\section{Bound pairs on three sites and on the infinite chain}

\subsection{Model and relative motion}

Two fermionic atoms, one in each of two spin states, occupy the lowest band of a one-dimensional lattice of spacing $d$. We keep nearest-neighbour hopping $J>0$ and an on-site interaction $U\neq0$:
\begin{equation}
H=-J\sum_{j,\sigma}\bigl(c^\dagger_{j+1,\sigma}c_{j\sigma}+\mathrm{h.c.}\bigr)+U\sum_j n_{j\uparrow}n_{j\downarrow}.
\end{equation}
Triplet states are spatially antisymmetric and do not feel $U$. For a singlet of total quasimomentum $\hbar K$, with the atoms on sites $j$ and $l$, write $\psi(j,l)=e^{iKd(j+l)/2}f(r)$, where $r=j-l$ and $f(-r)=f(r)$. The four possible hops combine to give
\begin{equation}\label{eq:rel}
-J_K\,[f(r+1)+f(r-1)]+U\delta_{r0}f(r)=Ef(r),\qquad J_K=2J\cos\frac{Kd}{2}.
\end{equation}
On the infinite chain the scattering states $f(r)=\cos(q|r|+\eta)$ have energies $-2J_K\cos q$. They form a continuum of half-width $2|J_K|=4J|\cos(Kd/2)|$.

\subsection{The three-site ring}

The smallest ring in which each site has two distinct neighbours has three sites. Since $K$ is defined modulo $2\pi/d$, its allowed values can be chosen as $Kd=0,\pm4\pi/3$, for which $f$ has period 3 and $J_K=2J,-J,-J$. Then $f(2)=f(-1)=f(1)$, and Eq.~\eqref{eq:rel} closes on two amplitudes:
\begin{equation}
\begin{pmatrix}U&-\sqrt2J_K\\-\sqrt2J_K&-J_K\end{pmatrix}
\begin{pmatrix}f(0)\\\sqrt2f(1)\end{pmatrix}
=E\begin{pmatrix}f(0)\\\sqrt2f(1)\end{pmatrix}.
\end{equation}
The three blocks contain all six singlet states. The characteristic polynomial,
\begin{equation}
(E+2J_K)(E-J_K)-U(E+J_K),
\end{equation}
takes the values $UJ_K$ and $-2UJ_K$ at the noninteracting levels $-2J_K$ and $J_K$. These values have opposite signs, so one root lies between those levels and one outside. The interaction shifts the sum of the roots by $U$, so the outer root lies above both levels for $U>0$ and below both for $U<0$. This is the pair state:
\begin{equation}\label{eq:ring}
E_3(K)=\frac12\Bigl[U-J_K+\mathrm{sgn}(U)\sqrt{(U+J_K)^2+8J_K^2}\Bigr].
\end{equation}
By the Hellmann--Feynman theorem, the probability that both atoms share a site, forming a doublon, is
\begin{equation}
P_3=\frac{\partial E_3}{\partial U}=\frac12+\frac{\mathrm{sgn}(U)\,(U+J_K)}{2\sqrt{(U+J_K)^2+8J_K^2}}.
\end{equation}

\subsection{Comparison with the infinite chain}

For $J_K\neq0$, a decaying even solution of Eq.~\eqref{eq:rel} has the form $f(r)=\rho^{|r|}$ with $|\rho|<1$. The equations at $r=0$ and $r\neq0$ read $E=U-2J_K\rho$ and $E=-J_K(\rho+1/\rho)$. Subtracting the first from twice the second and multiplying by $\rho$ gives $E\rho=-2J_K-U\rho$. The bound state of the chain therefore also follows from two amplitudes, without approximation:
\begin{equation}
\begin{pmatrix}U&-2J_K\\-2J_K&-U\end{pmatrix}
\begin{pmatrix}1\\\rho\end{pmatrix}
=E\begin{pmatrix}1\\\rho\end{pmatrix}.
\end{equation}
Here $E^2=U^2+4J_K^2$ and $\rho^2=(E-U)/(E+U)$, so $|\rho|<1$ selects the eigenvalue with the sign of $U$:
\begin{equation}\label{eq:chain}
E_\infty(K)=\mathrm{sgn}(U)\sqrt{U^2+16J^2\cos^2(Kd/2)}.
\end{equation}
This level lies outside the continuum for either sign of $U$, and its doublon probability is $P_\infty=\partial E_\infty/\partial U=U/E_\infty$. Both formulas also cover $J_K=0$, where $f(r)=\delta_{r0}$.

For $|U|\gg J$, Eqs.~\eqref{eq:ring} and \eqref{eq:chain} expand as
\begin{align}
E_3&=U+\frac{2J_K^2}{U}-\frac{2J_K^3}{U^2}+O(J^4/U^3),\\
E_\infty&=U+\frac{2J_K^2}{U}+O(J^4/U^3).
\end{align}
The cubic term requires a return to $r=0$ in three hops, which the ring permits and the chain does not. The common part is
\begin{equation}
U+\frac{4J^2}{U}+2t\cos Kd,\qquad t=\frac{2J^2}{U}.
\end{equation}
This is the band of a single particle with matrix element $t$ between neighbouring sites, in a convention where that of one atom is $-J$. The band has its maximum at $K=0$ for repulsion and its minimum there for attraction.

The three pair levels of the ring define such a matrix element at any $U$:
\begin{equation}\label{eq:hop}
t_3=\frac{E_3(0)-E_3(4\pi/3d)}{3}=\frac{2J^2}{U}-\frac{6J^3}{U^2}+O(J^4/U^3).
\end{equation}
Three sites thus reproduce the leading pair hopping of the chain, including its coefficient and sign.

\subsection{Numbers for $^{40}$K}

Take atoms of mass $m=39.964$~amu in light of wavelength $\lambda=1064$~nm, with $k_L=2\pi/\lambda$, $d=\lambda/2$ and $E_R=\hbar^2k_L^2/2m$, so that $E_R/h=4.41$~kHz. The potential is $E_R\sum_i s_i\sin^2k_Lx_i$, with depth $s$ along the chain and $s_\perp$ in both transverse directions. Transverse hopping is omitted.

For a deep lattice we replace the on-site orbital $w$ by the Gaussian ground state of the harmonically expanded well. Its oscillator lengths are $\ell_i=s_i^{-1/4}/k_L$, and each direction contributes $1/(\sqrt{2\pi}\,\ell_i)$ to $\int|w|^4d^3x$. To first order in a contact interaction with scattering length $a$,
\begin{equation}
U=\frac{4\pi\hbar^2a}{m}\int|w|^4d^3x=\sqrt{\frac8\pi}\,k_La\,E_R\,(s\,s_\perp^2)^{1/4}.
\end{equation}
In a cubic lattice, $s_\perp=s$, this becomes $U=\sqrt{8/\pi}\,k_La\,E_R\,s^{3/4}$.

We take $J$ as one quarter of the width of the lowest band. In the plane waves $e^{i(p+2n)k_Lx}$, $|n|\le10$, the one-atom Hamiltonian in units of $E_R$ has diagonal elements $(p+2n)^2+s/2$ and adjacent elements $-s/4$. Its lowest eigenvalues at $p=0$ and $p=1$ are the band edges.

The assumed model parameters $s=8$, $s_\perp=30$ and $a=\pm100\,a_0$, with $a_0$ the Bohr radius, give $J/h=136$~Hz, $|U|/h=2.03$~kHz and $|U|/J=14.9$. The model's pair states are then:
\begin{center}
\begin{tabular}{ccccccc}
\hline
$\mathrm{sgn}(a)$ & $Kd$ & $2|J_K|/J$ & $E_3/J$ & $E_\infty/J$ & $P_3$ & $P_\infty$\\
\hline
$+$ & $0$ & 4 & $15.365$ & $15.432$ & $0.974$ & $0.966$\\
$+$ & $\pm4\pi/3$ & 2 & $15.047$ & $15.038$ & $0.990$ & $0.991$\\
$-$ & $0$ & 4 & $-15.497$ & $-15.432$ & $0.958$ & $0.966$\\
$-$ & $\pm4\pi/3$ & 2 & $-15.029$ & $-15.038$ & $0.992$ & $0.991$\\
\hline
\end{tabular}
\end{center}
Each ring level lies outside the chain's continuum and within one percent of $E_\infty$.

The leading pair hopping is $t/h=\pm18.2$~Hz. The difference quotient of Eq.~\eqref{eq:hop}, formed with $E_\infty$, gives $\pm17.8$~Hz. The ring gives $t_3/h=14.4$~Hz for repulsion and $-21.2$~Hz for attraction. In magnitude these bracket the chain's value, in accord with the term $-6J^3/U^2$, which keeps its sign when $U$ is reversed.

The plot below shows the magnitude of the pair hopping, in units of $J$, against $|U|/J$: the ring's $t_3$ for both signs of $U$, the same difference quotient formed with $E_\infty$, and the leading term $2J^2/|U|$, with the $^{40}$K example marked at $|U|/J=14.9$. The two ring curves bracket the chain's over the whole range shown. They lie far apart when $|U|$ is comparable to $J$ and close in on the leading term at strong interaction, where their relative deviation from it falls as $3J/|U|$.

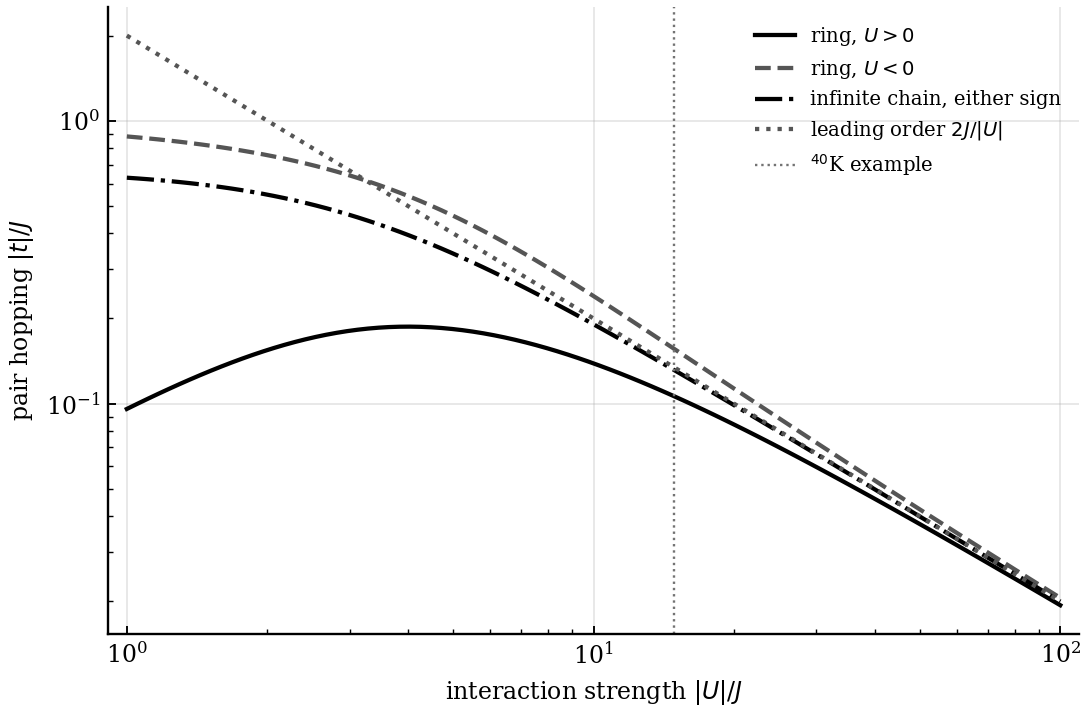

